Electrons move in a thin semiconductor layer, and their spins start out perpendicular to it. Each spin precesses at the rate $\Omega_R$ about an in-plane field (the Rashba field) whose direction follows the electron's motion. Collisions leave the spin alone but change the direction of motion, which is forgotten in a time $\tau_1$. The mean spin then decays with two rates, a slow one $\lambda_-$ and a fast one $\lambda_+$. When collisions are frequent, the slow one governs the spin's lifetime, and a popular formula for it is

$$\lambda_-\approx\Omega_R^2\tau_1 .$$

In the drawing all rates are lengths on one common scale. The green curve is a half-circle whose base has the length $1/\tau_1$. An upright of height $\Omega_R$ cuts the base into the two exact rates.

**a)** Use the geometry of the half-circle to relate $\Omega_R$, $\lambda_-$ and $\lambda_+$. Then show that the ratio of the exact slow rate to the formula equals the ratio of two arrows below the base. Which two? Test your answer on the upright shown.

**b)** You accept the formula as long as the exact rate is at most 10% higher. In what range of $\Omega_R\tau_1$ may you use it?

**c)** The dotted line marks a GaAs well. By what factor could $\tau_1$ grow, at fixed precession rate, before your limit is reached?

**d)** At what height does the idea of a slow and a fast decay rate end, and how does the drawing show it?

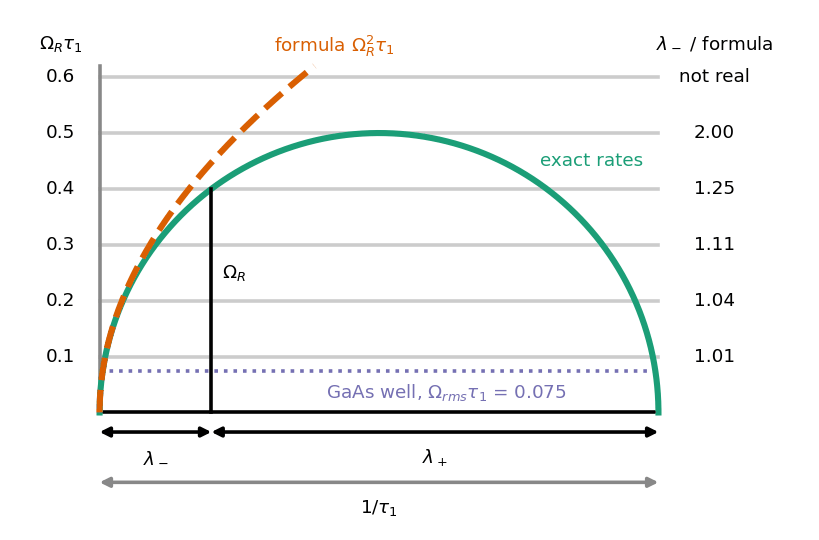

**Solution**

**a)** Join the top of the upright to both ends of the base. By Thales' theorem these lines meet at a right angle, so the upright divides the large triangle into two similar ones:

$$\frac{\lambda_-}{\Omega_R}=\frac{\Omega_R}{\lambda_+}\quad\Rightarrow\quad\lambda_-=\frac{\Omega_R^2}{\lambda_+}.$$

The formula divides $\Omega_R^2$ by $1/\tau_1$ instead, the whole base. Therefore

$$\frac{\lambda_-}{\Omega_R^2\tau_1}=\frac{1/\tau_1}{\lambda_+},$$

the grey arrow divided by the right-hand black arrow. The upright shown cuts off one fifth of the base, which leaves four fifths for $\lambda_+$ and gives a ratio of $5/4$. Follow the grey line at the top of the upright to the right-hand column to check this.

**b)** Let the permitted excess be $\varepsilon$. The ratio $1+\varepsilon$ requires $\lambda_+\tau_1=1/(1+\varepsilon)$. The rest of the base is $\lambda_-\tau_1=\varepsilon/(1+\varepsilon)$, and the height follows from their product:

$$\Omega_R\tau_1=\sqrt{\lambda_-\tau_1\,\lambda_+\tau_1}=\frac{\sqrt{\varepsilon}}{1+\varepsilon}.$$

For $\varepsilon=0.10$ this is $0.316/1.10=0.29$. The formula is good to 10% for

$$0<\Omega_R\tau_1\le0.29 .$$

The limit lies just where the right-hand column passes 1.10, and there the dashed and green curves are only starting to separate. The square root makes the range forgiving: a tolerance ten times stricter, 1%, still allows $\Omega_R\tau_1$ up to $0.10$.

**c)** The dotted line lies at 0.075, so $\tau_1$ could grow by a factor of $0.29/0.075\approx3.9$. Within this range a cleaner well loses its spin *faster*, since the rate is nearly proportional to $\tau_1$.

One caution: this well, with illustrative parameters, has a second kind of spin-orbit field besides the Rashba one, so the half-circle serves only as an estimate, with the root-mean-square precession rate $\Omega_{rms}$ in place of $\Omega_R$. A numerical solution with the well's full field supports it: for a fourfold $\tau_1$ the rate exceeds the corresponding formula by about 9%.

**d)** Look at the top of the half-circle. There the upright would stand at the centre of the base, the two rates would be equal, and the formula would give half the exact value. A taller upright cannot end on the green curve, so no pair of real rates exists. The mean spin then oscillates as it decays. The dashed curve runs on past this height without any sign of the change, so the range has to be checked before the formula is used.